Shot noise in the tomography of a donor spin: how the error responds to a change

Setting and conventions

The electron spin of a phosphorus donor in silicon is treated as a spin-1/2 with density matrix

ρ = (1 + r_x σ_x + r_y σ_y + r_z σ_z)/2, r_i = Tr(ρ σ_i), |r| ≤ 1.

Premises:
- Every shot starts from the same ρ, and shots are independent.
- Before readout along axis i, an exact rotation carries the +i state onto ↑ and the −i state onto ↓.
- Readout reports s = +1 for ↑ and s = −1 for ↓. Both spin states are reported correctly with the same probability F. The visibility is V = F − (1 − F), with 0 < V ≤ 1.
- V is known. Each axis gets N shots.
- The estimate is linear inversion, with no constraint that forces the estimated vector into the Bloch ball.

Baseline numbers: N = 1000 shots per axis. The visibility V = 0.8 (F = 0.900) and the Bloch vector r = (0.6, 0, 0.7) are assumed. All errors below are therefore those of the model.

The result

Step 1. The spin is found along +i with probability (1 + r_i)/2. Correct reports of +i and wrong reports of −i both give s = +1:

P(+1) = F(1 + r_i)/2 + (1 − F)(1 − r_i)/2 = (1 + V r_i)/2.

Step 2. The mean of s is P(+1) − P(−1) = V r_i. Since s² = 1, the variance of one shot is 1 − V² r_i².

Step 3. Let m_i be the average of s over N shots. Its mean is V r_i and its variance is (1 − V² r_i²)/N. Linear inversion sets r̂_i = m_i/V. This estimate is unbiased, and division by V multiplies the variance by 1/V²:

Δ_i² = (1 − V² r_i²)/(N V²) = (1/V² − r_i²)/N.   (A)

Step 4. Adding the three axes gives the mean squared length of the error vector:

D² = Δ_x² + Δ_y² + Δ_z² = (3 − V²|r|²)/(N V²).   (B)

Baseline values: Δ_x = 0.0347, Δ_y = 0.0395, Δ_z = 0.0327, D = 0.0619.

Each question below changes one condition and returns to the baseline afterwards.

Question 1. The number of shots per axis is quadrupled. What happens to Δ_z?

Reasoning. More independent shots average out more noise, so the error falls. N enters (A) as a common factor 1/N in the variance. Four times the shots give a quarter of the variance and half the error, whatever the state and the visibility.

Calculation. Δ_z goes from 0.0327 to 0.0164.

Question 2. The visibility is halved. What happens to Δ_y and Δ_z, and how many shots restore them?

Reasoning. The signal V r_i shrinks, and inversion must amplify the record by a larger factor 1/V. The noise is amplified with it, so both errors rise. For r_y = 0 the single-shot variance stays at 1, and the error exactly doubles. For r_z ≠ 0 a second effect has the same sign: the reports become more evenly split between +1 and −1, so each shot is noisier. Δ_z must more than double.

Calculation. Δ_y goes from 0.0395 to 0.0791. Δ_z goes from 0.0327 to 0.0759, a factor of 2.32.

For a prescribed error δ, (A) gives the required shots

N_δ = (1/V² − r_i²)/δ².   (C)

Halving V multiplies N_δ by

(4 − V² r_i²)/(1 − V² r_i²) = 4 + 3r_i² V²/(1 − V² r_i²).

The y axis then needs 4000 shots, and the z axis needs about 5371.

The local exponent of the cost follows from (C):

d ln N_δ / d ln V = −2/(1 − V² r_i²).

At the baseline it is −2.91 for the z axis. As V → 0 it tends to −2, and V² N_δ tends to 1/δ². This is the law N_δ ∝ 1/V² of low visibility. For r_i = 0 the same law holds at every V.

Question 3. The state is turned onto the +z axis, with |r| unchanged. What happens to Δ_x, Δ_z and D?

Reasoning. The larger |r_i| is, the more one-sided the reports along axis i are, and the less they scatter. The turn raises r_z and removes r_x. So Δ_z falls and Δ_x rises. The sum (B) contains the direction of r nowhere, so the gain on one axis pays exactly for the loss on the other, counted in variance.

Calculation. The new vector is (0, 0, 0.922). Δ_z goes from 0.0327 to 0.0267, Δ_x from 0.0347 to 0.0395. D stays at 0.0619.

Question 4. The state is replaced by the fully mixed one, r = 0. What happens to D? Does the answer depend on V?

Reasoning. There is no polarisation left to measure, which may suggest a smaller error. The opposite is true: each report is now an even coin toss, the case of largest variance for a two-valued outcome. D rises. In the second form of (A) the state enters as −r_i²/N, without V. The rise in D² is therefore |r|²/N at any visibility. Measured against D² it matters less at low V, where D² itself is larger.

Calculation. D goes from 0.0619 to 0.0685. The rise in D² is 8.50 × 10⁻⁴. Relative to its starting value, D² grows by the fraction

V²|r|²/(3 − V²|r|²),

which is 0.221 at the baseline visibility and 0.0475 at half of it.

Question 5. Readout becomes asymmetric at the same visibility. What happens to Δ_z for the given r_z, and for the opposite r_z?

Let ↑ be reported correctly with probability F↑ and ↓ with F↓. Define

V = F↑ + F↓ − 1, b = F↑ − F↓.

Both probabilities stay at or below 1 if |b| ≤ 1 − V. Take an assumed b = 0.1, so that F↑ = 0.950 and F↓ = 0.850. The offset b is known and is subtracted in the inversion.

Reasoning. The signal per unit of r_z is still V, so the amplification 1/V is unchanged. What changes is the balance of the reports. A positive b adds reports of +1. For r_z > 0 these were already in the majority, so the record becomes more one-sided and the error falls. For r_z = −0.7 the offset pushes the record towards an even split, and the error rises.

Calculation. The probability of s = +1 is now

P(+1) = F↑(1 + r_z)/2 + (1 − F↓)(1 − r_z)/2 = (1 + b + V r_z)/2.

The mean of s is b + V r_z, the estimate is r̂_z = (m_z − b)/V, and

Δ_z² = [1 − (b + V r_z)²]/(N V²).   (D)

Subtracting (A) leaves the change −b(b + 2r_z V)/(N V²). For b > 0 the error falls if r_z > −(b/V)/2 and rises if r_z < −(b/V)/2. The border lies at r_z = −0.0625.

From the common starting value 0.0327, the error goes to 0.0297 for r_z = +0.7 and to 0.0351 for r_z = −0.7.

Question 6. The inversion uses a visibility W that is too high. What happens to the error in r_z, and do four times the shots still halve it?

Readout is symmetric again with true visibility V = 0.8. The analysis divides by an assumed W = 0.82.

Reasoning. Division by a larger number shrinks the scatter of the estimate. It also shrinks its mean, so r_z is underestimated in size. The two effects have opposite signs in the total error. The scatter falls with N and the offset does not, so the offset must win at large N. For the same reason, four times the shots cannot halve the total error.

Calculation. The estimate m_z/W has mean V r_z/W. Its mean squared error is the variance plus the squared offset:

E² = (1 − V² r_z²)/(N W²) + r_z²(1 − V/W)².   (E)

At the baseline N the scatter is 0.0320, below the 0.0327 of the correct inversion. The offset is −0.0171. Together they give E = 0.0362, which is above 0.0327: the net effect is a larger error.

With four times the shots E = 0.0234, a factor of 0.645 instead of 1/2.

Two shot numbers mark the change of regime. Setting E² equal to (A) and solving for N gives the number above which the wrong W does net harm:

N₁ = (1 − V² r_z²)(W + V)/[V² r_z²(W − V)], about 177.

Setting the two terms of (E) equal gives the number above which the offset exceeds the scatter:

N₂ = (1 − V² r_z²)/[r_z²(W − V)²], about 3500.

The baseline N lies between them. There the error of calibration already costs accuracy, while shot noise is still the larger part.

The plot below shows the total error E and its two parts against the number of shots per axis, for V = 0.8, W = 0.82 and r_z = 0.7. The scatter keeps falling and crosses the constant offset at N₂. Beyond that crossing E levels off towards the offset, so further shots bring less and less.

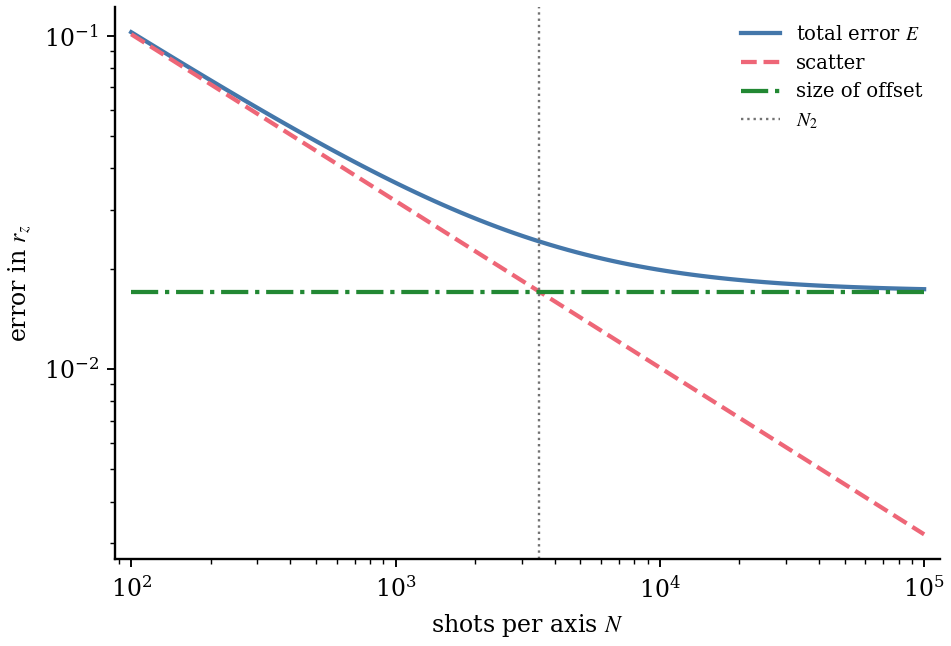

Summary of responses (baseline → changed)

1. Four times the shots: Δ_z falls, 0.0327 → 0.0164.
2. Half the visibility: Δ_y doubles, 0.0395 → 0.0791; Δ_z more than doubles, 0.0327 → 0.0759.
3. r turned onto +z: Δ_z falls, 0.0327 → 0.0267; D is unchanged.
4. r → 0: D rises, 0.0619 → 0.0685.
5. Asymmetry b > 0 at fixed V: Δ_z falls for r_z = +0.7, 0.0327 → 0.0297, and rises for r_z = −0.7, 0.0327 → 0.0351.
6. Inversion with W > V: the total error in r_z rises, 0.0327 → 0.0362.